# Bending stiffness of two dies joined by a shear-compliant adhesive

## Model and result

Two thinned wafers, or two dies cut from them, each of thickness $h$, are joined by a layer of temporary bonding adhesive. Bending tends to slide the two bonded faces past each other, so the stiffness of the stack depends on how strongly the adhesive resists that sliding. Both derivations below start from four premises.

1. **Geometry.** The coordinate $x$ runs along the stack and $z$ points upward from the bond plane. The upper die occupies $0<z<h$ and the lower die occupies $-h<z<0$. The stack is unbounded in $x$ and $y$, nothing depends on $y$, and the strain along $y$ is zero (plane strain).
2. **Dies.** Each die is isotropic and linearly elastic, with Young's modulus $Y$ and Poisson's ratio $\nu$. Its plane-strain modulus is $E=Y/(1-\nu^2)$ and its bending stiffness is $D=Eh^3/12$. Strains and slopes are small, and equilibrium is written on the undeformed shape.
3. **Adhesive.** The slip $\delta$ is the $x$ displacement of the upper bonded face minus that of the lower one. It is proportional to the shear stress $\tau=\sigma_{xz}$ in the bond: $\delta=K\tau$. A layer of thickness $t$ and shear modulus $G$ in simple shear has the compliance $K=t/G$. We take $t\ll h$ and set $t$ to zero in the geometry. The layer carries no axial force and passes shear and normal tractions unchanged from one die to the other.
4. **Load.** A static transverse force per unit area, $p=P\cos qx$, acts on the stack and is positive upward. Its wavelength is $\lambda=2\pi/q$. The outer faces carry no shear traction, and the stack carries no net axial force.

The bond plane deflects upward by $w=W\cos qx$. A single plate obeys $D\,d^4w/dx^4=p$, so that $D=P/(q^4W)$. We define the effective stiffness of the stack by the same ratio, $D_{\rm eff}=P/(q^4W)$. For $qh\ll1$ the result is

$$
D_{\rm eff}=2D\left[1+\frac{3}{1+\beta}\right],\qquad \beta=\frac{EhKq^2}{2}=(q\ell)^2, \tag{1}
$$

where $\ell=\sqrt{EhK/2}$ is the shear-transfer length.

## Plate route: force and moment balance of two plates

This route treats each die as a Kirchhoff plate: its cross-sections stay straight and normal to its own mid-plane, and its axial stress is $E$ times its axial strain. Both dies are given the same deflection $w(x)$. Primes in this section denote $d/dx$.

### Slip

Let $u_1$ and $u_2$ be the axial displacements of the two mid-planes, which lie at $z=h/2$ and $z=-h/2$. A point at height $z'$ above a mid-plane moves axially by $u_i-z'w'$. The bonded face of the upper die therefore moves by $u_1+hw'/2$, and that of the lower die by $u_2-hw'/2$. Their difference is the slip:

$$
\delta=u_1-u_2+hw'=K\tau. \tag{2}
$$

### Axial force

The axial forces per unit width, positive in tension, are $N_1=Ehu_1'$ and $N_2=Ehu_2'$. Their sum is zero, so we write $N_1=N$ and $N_2=-N$. The adhesive exerts the traction $-\tau$ along $x$ on the bonded face of the upper die, and the axial balance of that die is

$$
N'=\tau. \tag{3}
$$

Differentiating (2) and inserting (3) gives $\frac{2}{Eh}N+hw''=KN''$. Multiplication by $Eh/2$ turns this into

$$
\ell^2N''-N=\frac{Eh^2}{2}\,w''. \tag{4}
$$

The homogeneous solutions $e^{\pm x/\ell}$ grow without bound in an unbounded stack and are excluded. For $w=W\cos qx$, the remaining solution is

$$
N=\frac{Eh^2q^2W}{2(1+\beta)}\cos qx. \tag{5}
$$

At a crest of the deflection, the upper die is thus in tension and the lower die in compression.

### Bending moment

Define the moment per unit width about the bond plane as $M=-\int\sigma_{xx}\,z\,dz$, taken through both dies. Each die contributes $Dw''$ by bending about its own mid-plane. The forces $N$ and $-N$, a distance $h$ apart, add the couple $-Nh$. With (5) and $Eh^3/2=6D$,

$$
M=2Dw''-Nh=-\left[2D+\frac{6D}{1+\beta}\right]q^2W\cos qx. \tag{6}
$$

Let $Q=\int\sigma_{xz}\,dz$ be the transverse shear force. Vertical balance requires $Q'=-p$ and moment balance requires $M'=-Q$, so $M''=p$. Differentiating (6) twice gives

$$
P=\left[2D+\frac{6D}{1+\beta}\right]q^4W,
$$

which is (1).

Equations (3) and (5) also give the slip and the shear stress in the adhesive:

$$
\delta=\frac{\beta}{1+\beta}\,hw',\qquad \tau=-\frac{3P}{qh\,(4+\beta)}\sin qx. \tag{7}
$$

Two unbonded plates would slip by $hw'$. The adhesive allows the fraction $\beta/(1+\beta)$ of that slip, and the rest is taken up by stretching and compressing the dies.

## Elasticity route: stress field in plane strain

This route makes no assumption about how cross-sections deform. It solves for the stress field inside the dies at any $qh$ and takes the thin-die limit at the end.

### Symmetry and boundary conditions

Apply half of the load, $p/2$ upward, to each outer face. Reflection in the bond plane then reverses the load. By linearity the axial displacement $u_x$ and the normal stress $\sigma_{zz}$ are odd in $z$, while the vertical displacement $u_z$ is even.

Since $\sigma_{zz}$ is both odd and continuous across the bond, it vanishes there. The slip is twice the axial displacement of the bonded face of the upper die. It is therefore enough to solve for that die, with

$$
\begin{aligned}
z=0:&\quad \sigma_{zz}=0,\qquad K\sigma_{xz}=2u_x,\\
z=h:&\quad \sigma_{xz}=0,\qquad \sigma_{zz}=\tfrac12P\cos qx.
\end{aligned} \tag{8}
$$

### Stresses and displacements

Without body forces, equilibrium is satisfied by an Airy stress function $\phi$, with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. Take $\phi=f(z)\cos qx$, and let primes now denote $d/dz$:

$$
\sigma_{xx}=f''\cos qx,\qquad \sigma_{zz}=-q^2f\cos qx,\qquad \sigma_{xz}=qf'\sin qx.
$$

Compatibility of the strains requires $\phi$ to be biharmonic, that is, $f''''-2q^2f''+q^4f=0$. With $\bar\nu=\nu/(1-\nu)$, Hooke's law in plane strain reads

$$
E\,\partial_xu_x=\sigma_{xx}-\bar\nu\sigma_{zz},\qquad E\,\partial_zu_z=\sigma_{zz}-\bar\nu\sigma_{xx},
$$

$$
E\,(\partial_zu_x+\partial_xu_z)=2(1+\bar\nu)\,\sigma_{xz}.
$$

With rigid-body motion discarded, the first relation gives $u_x$ and the third then gives $u_z$:

$$
u_x=\frac{f''+\bar\nu q^2f}{Eq}\sin qx,\qquad u_z=\frac{f'''-(2+\bar\nu)q^2f'}{Eq^2}\cos qx. \tag{9}
$$

The second relation is then satisfied because of the fourth-order equation for $f$.

### Fixing the constants

Put $\zeta=qz$ and $\eta=qh$. The four independent solutions for $f$ are $\cosh\zeta$, $\sinh\zeta$, $\zeta\cosh\zeta$ and $\zeta\sinh\zeta$. The first condition in (8) demands $f(0)=0$ and removes $\cosh\zeta$. We write the rest as

$$
f=a\sinh\zeta+b\,(\zeta\cosh\zeta-\sinh\zeta)+c\,\zeta\sinh\zeta,
$$

so that

$$
f'=q\left[a\cosh\zeta+b\,\zeta\sinh\zeta+c\,(\sinh\zeta+\zeta\cosh\zeta)\right].
$$

At the bond plane, $f'(0)=qa$, $f''(0)=2q^2c$ and $f'''(0)=q^3(a+2b)$. The slip condition in (8) becomes $Kq^2a=4qc/E$, and the shear-free outer face requires $f'(h)=0$. These two conditions give

$$
c=\frac{\beta a}{2\eta},\qquad b=-\frac{a}{\eta\sinh\eta}\left[\cosh\eta+\frac{\beta}{2}\left(\cosh\eta+\frac{\sinh\eta}{\eta}\right)\right].
$$

The last condition in (8) gives the load, $P=-2q^2f(h)$. Equation (9) at $z=0$ gives the deflection, $W=(q/E)[2b-(1+\bar\nu)a]$. Inserting $b$ and $c$, and using $\cosh^2\eta-\sinh^2\eta=1$, we find

$$
P=-\frac{2q^2a\,A}{\eta\sinh\eta},\qquad W=-\frac{qa\,B}{E\,\eta\sinh\eta}, \tag{10}
$$

where

$$
A=\sinh\eta\cosh\eta-\eta+\frac{\beta}{2\eta}\left(\sinh^2\eta-\eta^2\right),
$$

$$
B=2\cosh\eta+\beta\left(\cosh\eta+\frac{\sinh\eta}{\eta}\right)+(1+\bar\nu)\,\eta\sinh\eta.
$$

The amplitude $a$ cancels from the ratio $P/(q^4W)$. Since $E/q^3=12D/\eta^3$, the stiffness from elasticity is

$$
D_{\rm el}=\frac{24D}{\eta^3}\,\frac{A}{B}. \tag{11}
$$

### Thin-die limit

Let $\eta\to0$ at fixed $\beta$. To leading order, $\sinh\eta\cosh\eta-\eta$ is $2\eta^3/3$ and $\sinh^2\eta-\eta^2$ is $\eta^4/3$. Hence $A/\eta^3\to(4+\beta)/6$ and $B\to2(1+\beta)$, and

$$
D_{\rm el}\to2D\,\frac{4+\beta}{1+\beta}=2D\left[1+\frac{3}{1+\beta}\right].
$$

This is again (1). The shear stress in the bond is $q^2a\sin qx$. By (10), its coefficient $q^2a$ equals $-\frac{1}{2}(P/A)\,\eta\sinh\eta$, whose leading term $-3P/[\eta(4+\beta)]$ reproduces the stress in (7).

## What each route assumes

Both routes use the four opening premises, including the linear slip law and the zero geometric thickness of the adhesive. Their agreement therefore checks the plate description of the dies, while the adhesive model remains a shared premise.

| Question | Plate route | Elasticity route |
|---|---|---|
| Cross-sections | Straight and normal to each mid-plane | Free to shear and warp |
| Normal stress $\sigma_{zz}$ | Omitted from Hooke's law | Retained |
| Equal deflection of the bonded faces | Imposed | Follows from symmetry |
| Division of the load between the outer faces | Left unspecified | Equal halves |
| Normal compliance of the adhesive | Set to zero | Drops out, since $\sigma_{zz}=0$ at the bond |
| Meaning of $w$ | Deflection at every height | Deflection of the bond plane |
| Thinness of the dies | Built in at the start | Taken as the limit $qh\to0$ of (11) |
| Poisson's ratio | Contained in $E$ | Also in a term of $B$ that vanishes in the limit |

According to (1), the stiffness falls monotonically as $\beta$ grows. At long wavelengths, $q\ell\ll1$, the slip fraction tends to zero and $D_{\rm eff}\to8D=E(2h)^3/12$, the stiffness of one plate twice as thick as a die. At $q\ell=1$ the stiffness is $5D$, midway between its limits. At short wavelengths, $q\ell\gg1$, the dies slide freely and $D_{\rm eff}\to2D$.

The elasticity route obtains (1) under the condition $qh\ll1$. The short-wavelength value $2D$ thus refers to the window $h\ll1/q\ll\ell$. This window exists when $\ell\gg h$, or equivalently $EK/2\gg h$.

## The two routes for a model wafer pair

Take a model pair with the following assumed parameters: $h$ = 100 µm, $E$ = 150 GPa and $\nu$ = 0.25 for the wafers, and $t$ = 2 µm and $G$ = 1 MPa for the temporary adhesive. They give $D$ = 0.0125 N·m, $K$ = 2 µm/MPa and $\ell$ = 3.87 mm. The ratio $\ell/h$ is 38.7, and the midpoint stiffness $5D$ falls at a wavelength of 24.3 mm.

| $\lambda$ (mm) | $qh$ | $\beta$ | $D_{\rm eff}/D$ from (1) | $D_{\rm el}/D$ from (11) |
|---|---|---|---|---|
| 300 | 0.00209 | 0.00658 | 7.961 | 7.961 |
| 100 | 0.00628 | 0.0592 | 7.665 | 7.664 |
| 30 | 0.0209 | 0.658 | 5.619 | 5.617 |
| 10 | 0.0628 | 5.92 | 2.867 | 2.864 |
| 3 | 0.209 | 65.8 | 2.090 | 2.071 |
| 1 | 0.628 | 592 | 2.010 | 1.865 |

The elasticity result lies below the plate result by 0.90 % at a wavelength of 3 mm and by 7.2 % at 1 mm, where $qh$ has risen to 0.628.

The two routes fall together from the no-slip stiffness $8D$ as the wavelength shortens, passing $5D$ at 24.3 mm, and part only where $qh$ is no longer small: the plate result levels off at $2D$, while the elasticity result drops below it. The curves are (1) and (11), divided by $D$ and plotted against $\lambda$ for the model pair, with $h$ = 100 µm, $\ell$ = 3.87 mm and $\nu$ = 0.25 held fixed.

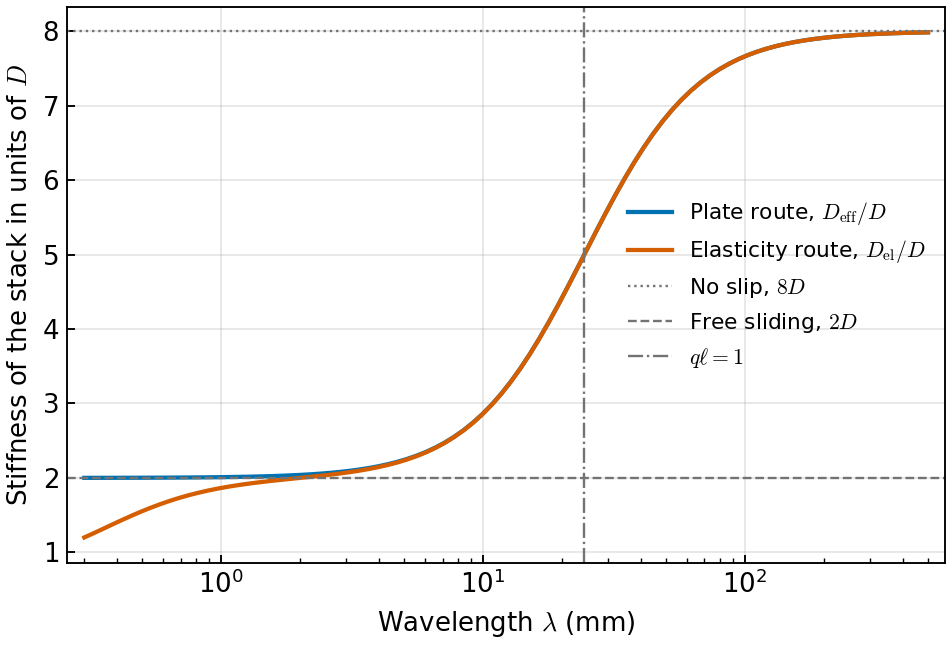

To bend this model pair into a ripple of amplitude 1 µm and wavelength 30 mm takes a pressure amplitude $P=D_{\rm eff}q^4W$ of 135 Pa, against 192 Pa for a bond that does not slip. By (7), the adhesive then carries a peak shear stress of 4.16 kPa.